# Prediction: halve every charge in the water layers

Two rigid water layers cover the faces of a metal slab, modelled as fixed point-like charges around an inert spacer. The lower layer lies flat and the upper one is tilted, so the slab has a net dipole along $+z$. The ordinary Coulomb kernel repeats the slab with period $L$ and thereby adds a false uniform field $F=\Delta\phi/L$, where $\Delta\phi$ is the potential step across the slab. The lines show how this field would bias one molecule free to turn at 300 K, with $F$ held fixed and its neighbours' pull left out. In a dense layer that pull makes the bias much smaller.

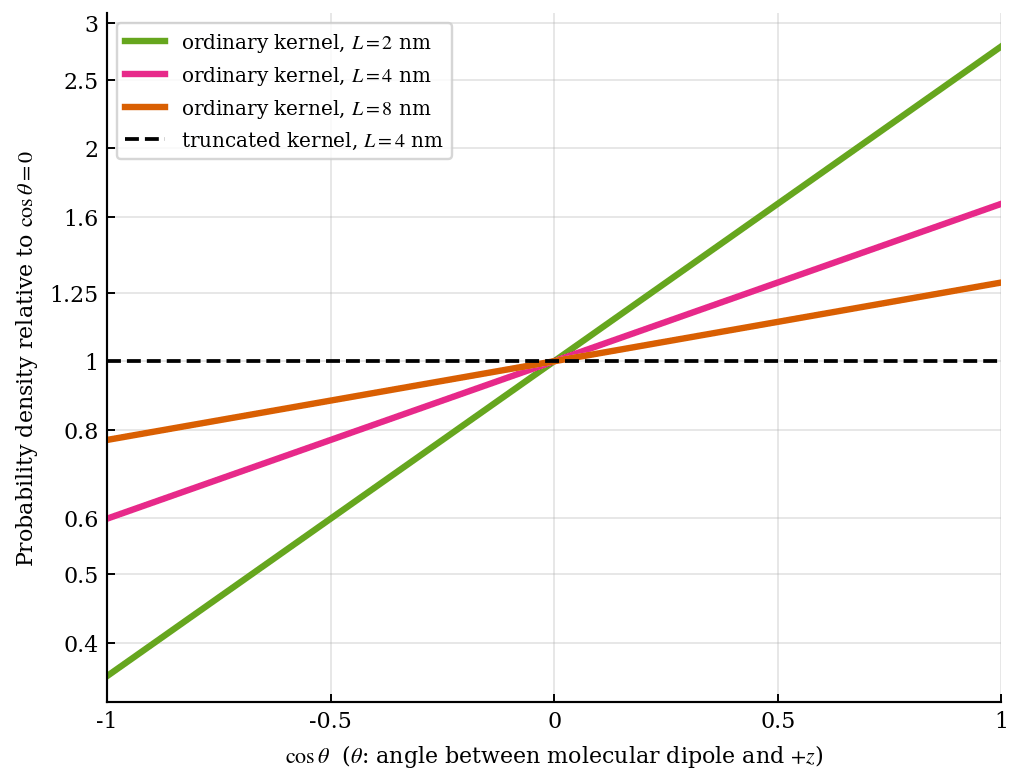

Compare the height of the green line at $\cos\theta=0.5$ with that of the magenta line at its right edge. They agree: doubling $L$ halves the slope on this logarithmic axis. The slope is

$$
s=\frac{\mu F}{k_\mathrm{B}T}=\frac{\mu\,\Delta\phi}{L\,k_\mathrm{B}T},
$$

where $\mu$ is the dipole of one molecule.

**The change.** Halve all the partial charges, keeping positions, tilt and temperature. The charge enters twice: the layers produce half the step, and the turning molecule has half the dipole with which to feel it. Every slope therefore falls to a quarter.

**The prediction.** A quarter of the slope is what a fourfold $L$ would give, so the new green line should lie exactly on one of the lines already drawn. Find it by following green to $\cos\theta=0.25$ and moving horizontally to the right edge.

The new magenta line has no such partner. Its right end is the fourth root of the present value, $1.67^{1/4}\approx1.14$. The dashed line stays where it is, because the truncated kernel leaves no false field to scale.

**A second case.** Restore the charges and heat the molecule to 600 K, with the layers held fixed. Now only one factor of two enters. On which line does green land?